# Two trap sites in a linear junction field

## Premises

I take one Coulombic trap in the depletion layer of a retrograde-well junction at 300 K. The layer, of width $W$, lies in a part of the well with uniform net doping, so Gauss's law gives a linear field,

$$F(x)=F_m\left(1-\frac{x}{W}\right),\qquad 0\le x\le W,$$

with $F_m$ = 5 × 10⁵ V/cm. The trap depth $x$ is uniformly distributed. Every trap has the same zero-field leakage, and leakage is proportional to the emission rate. I write $g$ for the factor by which the field raises it.

For escape along the field, a carrier of charge magnitude $q$ at distance $r$ from the trap has the energy

$$U(r)=-\frac{q^2}{4\pi\varepsilon r}-qFr .$$

Its maximum is at $r_0=\sqrt{q/(4\pi\varepsilon F)}$, where $U(r_0)=-\sqrt{q^3F/(\pi\varepsilon)}$. The barrier therefore drops by $\sqrt{q^3F/(\pi\varepsilon)}$. I let the rate follow this one-dimensional barrier with a field-independent prefactor:

$$g=\exp\left(B\sqrt{F/F_m}\right),\qquad B=\frac{1}{k_BT}\sqrt{\frac{q^3F_m}{\pi\varepsilon}} .$$

With an assumed relative permittivity of 12, $B$ = 5.99. All numbers below belong to this model.

## The general statement

Let $u=F/F_m=1-x/W$. Since $x$ is uniform on $[0,W]$, $u$ is uniform on $[0,1]$. The condition $g>G$ means $u>(\ln G/B)^2$, hence

$$P(g>G)=1-\left(\frac{\ln G}{B}\right)^2,\qquad 1\le G\le e^B .$$

For the mean I substitute $u=s^2$:

$$\langle g\rangle=\int_0^1 e^{B\sqrt u}\,du=\int_0^1 2s\,e^{Bs}\,ds=\frac{2[(B-1)e^B+1]}{B^2}.$$

This gives $\langle g\rangle$ = 111.

## Reducing the layer to two sites

I want equally likely sites that keep the mean and at least one tail probability between 0 and 1. A single site has a tail of 0 or 1 at every threshold, so I need at least two.

I cut the layer at $x=W/2$. Each half holds the trap with probability 1/2, and I replace each half by one site carrying that half's average enhancement. The integral above, stopped at $s=1/\sqrt2$, gives the low-field site $L$; the remainder gives the high-field site $H$:

$$g_L=\frac{4}{B^2}\left[\left(\frac{B}{\sqrt2}-1\right)e^{B/\sqrt2}+1\right],$$

$$g_H=\frac{4}{B^2}\left[(B-1)e^B-\left(\frac{B}{\sqrt2}-1\right)e^{B/\sqrt2}\right].$$

Because $g$ is continuous and monotonic in $x$, each average is attained at a point inside its own half. Inverting $g$ locates it:

$$\frac{x_j}{W}=1-\left(\frac{\ln g_j}{B}\right)^2,\qquad j=L,H .$$

| Site | Probability | $x_j/W$ | $g_j$ |
|---|---|---|---|
| $H$ | 1/2 | 0.222 | 198 |
| $L$ | 1/2 | 0.711 | 25.1 |

## Comparison

**Mean.** In the sum $(g_L+g_H)/2$ the terms with $e^{B/\sqrt2}$ cancel, leaving

$$\frac{g_L+g_H}{2}=\frac{2[(B-1)e^B+1]}{B^2}.$$

The two-site mean equals the general mean for every $B>0$. Site $H$ supplies a fraction 0.887 of it.

**Tail.** The enhancement at the cut is $G_{1/2}=e^{B/\sqrt2}$, here 69.2. It lies between $g_L$ and $g_H$, so one of the two sites exceeds it. The general formula also gives $1-1/2=1/2$. At $G=1$ both tails are 1, and at $G=e^B$ both are 0.

Between these thresholds the two-site tail is a staircase and the general tail is smooth. At $G=\langle g\rangle$ the staircase gives 1/2, while the general formula gives 0.381. The largest gap over all thresholds, taken as a supremum, is 0.289.

How closely do two sites follow the tail of a uniformly distributed trap? The plot shows $P(g>G)$ against the threshold $G$ for both descriptions, with $T$ = 300 K, $F_m$ = 5 × 10⁵ V/cm and a relative permittivity of 12 held fixed. The two-site tail, drawn as points, takes only the values 1, 1/2 and 0 and jumps at $g_L$ and $g_H$, while the smooth tail passes through its middle step at $G_{1/2}$.

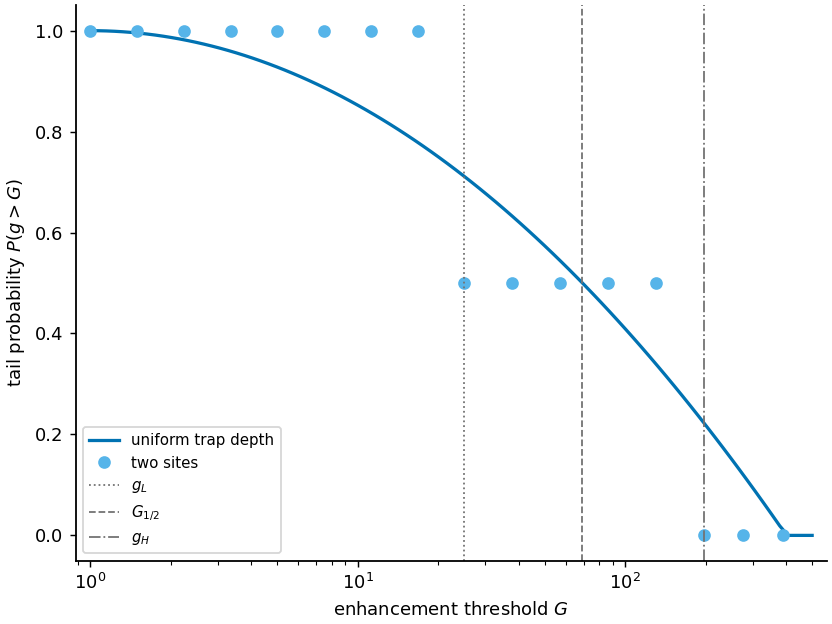

**More sites.** I repeat the construction with $N$ equal slices. The slice averages again add up to the general mean. At each boundary $G_k=e^{B\sqrt{k/N}}$, with $k=0,\dots,N$, both tails equal $1-k/N$. Both tails decrease monotonically, so between neighbouring boundaries they differ by at most $1/N$. As $N\to\infty$ the staircase becomes the general tail, with the mean unchanged at every step.

## Consequence for retention

Suppose this trap alone discharges the cell, its leakage stays constant, and failure means the loss of a fixed charge. Then the retention time is $\tau=\tau_0/g$, where $\tau_0$ is its value without field enhancement. The two sites give retention times in the ratio

$$\frac{\tau_L}{\tau_H}=\frac{g_H}{g_L},$$

which is 7.89. For continuous trap positions,

$$P(\tau<\tau_0/G)=1-\left(\frac{\ln G}{B}\right)^2,\qquad 1\le G\le e^B .$$

At $G=G_{1/2}$ both descriptions put half of such cells below $\tau_0/G_{1/2}$. Trap position alone produces this spread, since all traps share the same zero-field leakage.